Hole density in a linearly graded AlGaN cladding: limits and scaling

RESULT

A layer 0 < z < t has polarisation component P(z) along z, rising linearly by ΔP > 0. Its bound charge density is ρ_b = −dP/dz = −ΔP/t, a charge per volume. If holes neutralise the whole layer and no ionised dopants enter the balance, the mean hole density is

n = ΔP/(e t).

If the outer face z = 0 is depleted by a valence-edge drop V, the mean density p̄ falls below n. With

u = eV/kT,  λ = εkT/(eΔP),  x = t/λ,  F(w) = w − 1 + exp(−w),

the thick-layer result is

p̄ = n [1 − √((2/x)F(u))]  for x → ∞ at fixed u. (1)

MODEL AND CONVENTIONS

Here e > 0 is the elementary charge and ε the absolute permittivity. Holes obey Boltzmann statistics in equilibrium with a reservoir. The permittivity and the valence density of states are uniform, and the valence-band offset due to composition is linear in z. Mobile electrons and ionised dopants are excluded. V ≥ 0 is the drop of the valence edge at z = 0 below the energy at which p = n. At z = t the valence edge is flat. Each parameter below is varied with the others fixed, V included.

DIMENSIONAL ANALYSIS

The six quantities ep̄, ΔP, t, ε, V and kT/e involve three independent units: charge, length and voltage. They form three dimensionless groups, so

p̄/n = Π(x, u),  x = eΔP t/(εkT).

Thickness, polarisation change and inverse permittivity therefore act on Π through the one product ΔP t/ε. The prefactor n scales as ΔP/t and contains neither ε nor T.

REGIMES OF EACH PARAMETER

Large t, large ΔP or small ε: x is large and (1) holds. The leading correction to Π is −√((2/x)F(u)).

Small t, small ΔP or large ε: x is small and

Π = exp(−u) [1 + x(1 − exp(−u))/3 + …]. (2)

Small V:

Π = 1 − u tanh(√x)/√x + …. (3)

Large V at fixed x:

Π → exp(x/2 − u) √(π/(2x)) erf(√(x/2)). (4)

Low T: let t₀ = 2εV/ΔP. For t > t₀,

Π = 1 − √(t₀/t) [1 − 1/(2u) + …]. (5)

For t < t₀, Π tends to zero. By (4) its exponential factor is exp[−(eV/kT)(1 − t/t₀)].

High T: both u and x tend to zero, and Π = 1 − eV/kT + ….

CROSSOVERS

The correction in (1) extrapolates to full depletion at t₁ = 2λF(u), which tends to t₀ for large u. In the low-temperature limit the depletion crossover is ΔP t = 2εV, which fixes the critical value of any one of these four parameters.

For small V, the deficit 1 − Π changes from u to u/√x. These two forms meet at x = 1, or t = λ.

In a thick layer, the deficit changes from u/√x at small u to √(2u/x) at large u. These forms meet at u = 2.

In the low-temperature limit p̄ has a maximum as t varies. It lies at t = 9t₀/4 and equals 4ΔP/(27 e t₀). Below this thickness, the growing depleted fraction outweighs the rise of n.

PROOFS

Full neutralisation. Gauss's law reads d(εE)/dz = ep − ΔP/t. If εE is equal at both faces, integration gives e∫p dz = ΔP, hence p̄ = n.

Equation for the depleted layer. Let w = ln(n/p) and s = z/t. Boltzmann statistics make kT w the depth of the valence edge below its p = n level. The linear band offset drops out of the second derivative, so Gauss's law becomes

w″ = x[1 − exp(−w)],  w(0) = u,  w′(1) = 0. (6)

Primes denote d/ds. Let m = w(1). Multiplying (6) by w′ and integrating gives

w′² = 2x[F(w) − F(m)]. (7)

Integrating (6) itself gives −w′(0) = x(1 − Π). Since w falls with s, (7) then yields

Π = 1 − √(2[F(u) − F(m)]/x), (8)

√(2x) = ∫ from m to u of dw/√(F(w) − F(m)). (9)

Large x. Near w = 0, F(w) ≈ w²/2. The integral in (9) grows as √2 ln(1/m) plus a constant dependent on u. Thus m is proportional to exp(−√x), F(m) vanishes exponentially in √x, and (8) becomes (1).

Small x. To first order, w = u − x(1 − exp(−u))(s − s²/2). The mean of s − s²/2 over the layer is 1/3. Expanding the mean of exp(−w) gives (2).

Small u. Equation (6) becomes w″ = xw, with solution w = u cosh[√x(1 − s)]/cosh √x. Since Π is the mean of 1 − w to this order, (3) follows.

Large u. At fixed x, exp(−w) vanishes in (6), leaving w = u − x(s − s²/2). With r = 1 − s, the mean of exp(−w) is exp(x/2 − u) times the integral of exp(−xr²/2) from 0 to 1. This is (4).

Low temperature. Here u and x grow at the fixed ratio x/(2u) = t/t₀. If m also grows without bound, (9) tends to √(2x) = 2√(u − m), which requires t ≤ t₀. For t > t₀, m must instead become exponentially small to supply the remaining part of √(2x). Then (8) applies with F(m) → 0. Inserting F(u) = u − 1 + exp(−u) and expanding the square root gives (5).

Maximum. With y = t/t₀ > 1, the low-temperature density is p̄ = [ΔP/(e t₀)](1/y − y^(−3/2)). Its derivative vanishes at √y = 3/2, where the bracket equals 4/27. It is positive below this point and negative above it.

Crossovers at small and large u. F(u) tends to u²/2 for small u and to u for large u. Equating these forms gives u = 2.

NUMBERS FOR A MODEL ULTRAVIOLET LASER CLADDING

The model AlGaN cladding is at 300 K. Its assumed parameters are ΔP = 0.02 C/m², relative permittivity 9 and V = 0.5 V. These give

λ = 0.103 nm,  u = 19.3,  t₁ = 3.78 nm,  t₀ = 3.98 nm.

Three grading thicknesses give, from n and (1):

t = 50 nm: n = 2.50 × 10¹⁸ cm⁻³, p̄ = 1.81 × 10¹⁸ cm⁻³
t = 100 nm: n = 1.25 × 10¹⁸ cm⁻³, p̄ = 1.01 × 10¹⁸ cm⁻³
t = 200 nm: n = 6.24 × 10¹⁷ cm⁻³, p̄ = 5.38 × 10¹⁷ cm⁻³

The use of (1) can be checked from (9). At this u, m = 0.001 belongs to x = 175, while the thinnest layer has the larger value x = 485. The right side of (6) rises with both w and x, so by the comparison principle m falls as x grows. All three layers therefore have m below 0.001, and F(m) < m²/2 bounds the term dropped from (8).

The voltage crossover u = 2 lies at V = 51.7 mV. The low-temperature formula places the maximum of p̄ at t = 8.96 nm, with p̄ = 4.64 × 10¹⁸ cm⁻³.

How thick should the grading be for the highest mean hole density? The plot shows n and the low-temperature p̄ against t, with ΔP = 0.02 C/m², relative permittivity 9 and V = 0.5 V held fixed. As the layer is thinned, n keeps rising, whereas p̄ peaks at t = 9t₀/4 and then falls away; towards thick layers p̄ approaches n.

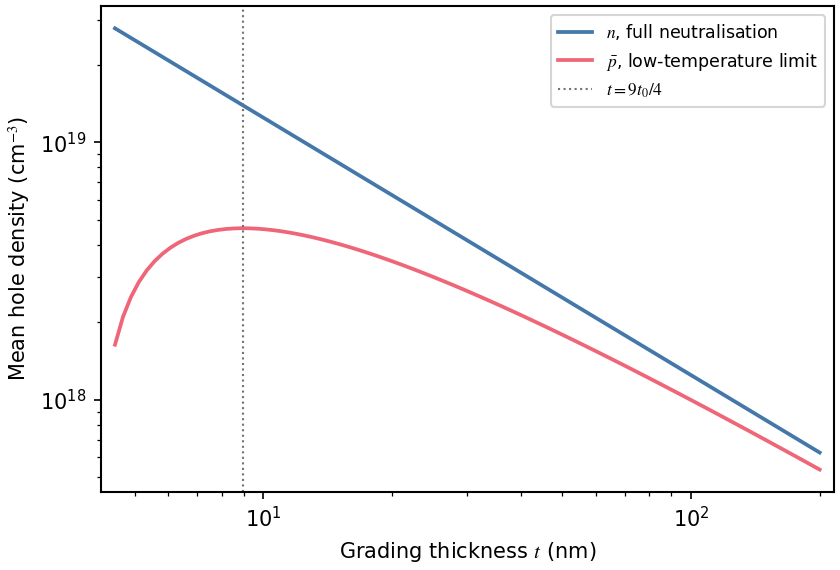

